# Gas-removal limit on epitaxial lift-off: solution key

**Problem.** Hydrochloric acid undercuts an AlInP release layer of thickness $h$ along a straight front. The freed film curls to a radius $R$ = 10 cm, opening a slot of width

$$w(x)=h+\frac{x^2}{2R}$$

at distance $x$ behind the front. Find the highest steady undercut speed for $h_0$ = 10 nm and $h_1$ = 100 nm.

**Premises.** The layer contains $N$ formula units per unit volume, each releasing $g$ gas molecules at the front. The gas leaves by steady diffusion with constant diffusivity $D$; transport by liquid flow or front motion is omitted. Its concentration $c$ is uniform across the slot. The slot is short compared with $R$ but long compared with $\ell=\sqrt{2Rh}$, so the bath condition $c=0$ is imposed at $x\to\infty$. Bubble-free etching is taken to require $c(0)\le c_s$, the gas solubility.

The assumed model parameters are $D$ = 2 × 10⁻⁵ cm²/s, $c_s$ = 5 × 10¹⁸ cm⁻³, $N$ = 2 × 10²² cm⁻³ and $g$ = 1. All speeds below belong to this model.

## Wrong attempt (do not copy)

**Line 1.** The gas current per unit length of front, $J=-Dw\,dc/dx$, is independent of $x$. Substituting $x=\ell u$ gives

$$c(0)=\frac{J}{D}\int_0^\infty\frac{dx}{w}=\frac{J\ell}{Dh}\int_0^\infty\frac{du}{1+u^2}=\frac{\pi J}{D}\sqrt{\frac{R}{2h}}.$$

Thus $J=G\,c(0)$, with slot conductance

$$G(h)=\frac{D}{\pi}\sqrt{\frac{2h}{R}}.$$

**Line 2.** For the thin layer, saturation at the front means $gNh_0v_0=G(h_0)c_s$, so $v_0$ = 7.12 nm/s.

**Line 3 (wrong).** "A thicker layer opens a wider slot, so the speed rises in proportion to the conductance":

$$v_{\text{wrong}}=v_0\frac{G(h_1)}{G(h_0)}=v_0\sqrt{\frac{h_1}{h_0}}.$$

The wrong answer is 22.5 nm/s.

## Symptom

At that speed the thick layer produces a gas current $gNh_1v_{\text{wrong}}$. Removing it requires

$$c(0)=\frac{gNh_1v_{\text{wrong}}}{G(h_1)}=\frac{h_1}{h_0}\,c_s.$$

This is 10 times the solubility, contradicting the premise $c(0)\le c_s$.

## Faulty line

Line 3 widens the slot but keeps the gas released per unit advance at $gNh_0$. Going from $h_0$ to $h_1$ multiplies the conductance by 3.16, but multiplies gas production at a given speed by 10. Production grows as $h$, escape as $\sqrt h$.

## Mended derivation

Lines 1 and 2 stand. A front advancing at speed $v$ dissolves a volume $hv$ per unit time and unit length of front, so for any thickness

$$J=gNhv.$$

Combining this with $J=G\,c(0)$ and $c(0)\le c_s$ gives

$$gNhv\le\frac{Dc_s}{\pi}\sqrt{\frac{2h}{R}},$$

and therefore, under the stated premises,

$$\boxed{v\le v_{\max}=\frac{\sqrt2\,Dc_s}{\pi gN\sqrt{hR}}}$$

At fixed radius the limit falls with thickness: $v_{\max}(h_1)=v_0\sqrt{h_0/h_1}$.

The undercut speed is plotted against $h$ on logarithmic axes for $R$ = 10 cm and the assumed $D$, $c_s$, $N$ and $g$: the correct limit falls with slope $-1/2$, while the scaling of Line 3 rises with slope $+1/2$. The two lines meet only at $h_0$ = 10 nm. For any thicker layer the attempt lies above $v_{\max}$, where the gas concentration at the front would exceed the solubility.

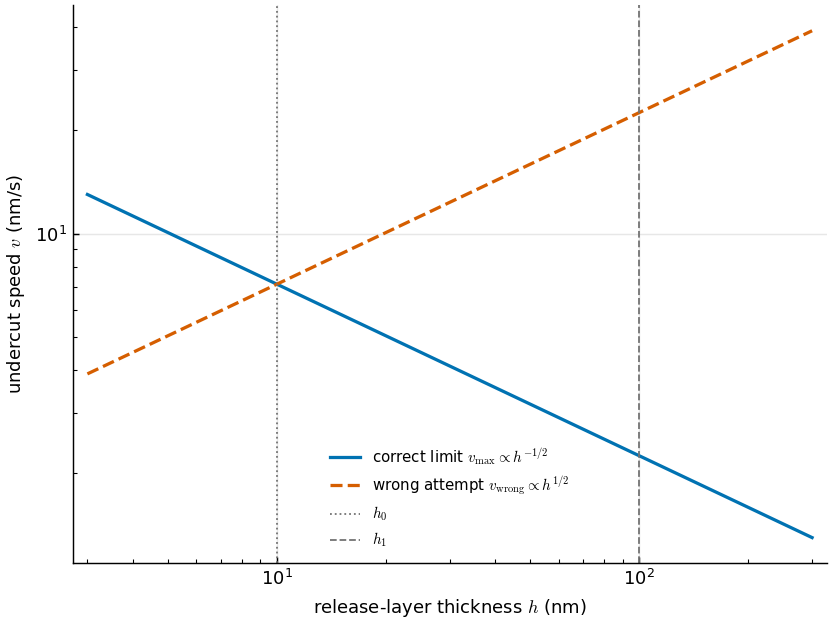

## Size of the error

| Thickness (nm) | Attempt (nm/s) | Correct limit (nm/s) |
|---|---|---|
| 10 | 7.12 | 7.12 |
| 100 | 22.5 (wrong) | 2.25 |

The attempt reverses the trend and overestimates the thick layer's limit by

$$\frac{v_{\text{wrong}}}{v_{\max}(h_1)}=\frac{h_1}{h_0},$$

a factor of 10, independent of the assumed $D$, $c_s$, $N$ and $g$. Since geometry enters through the product $hR$, restoring the limit $v_0$ with the thick layer requires tightening the curl radius from 10 cm to $Rh_0/h_1$ = 1 cm.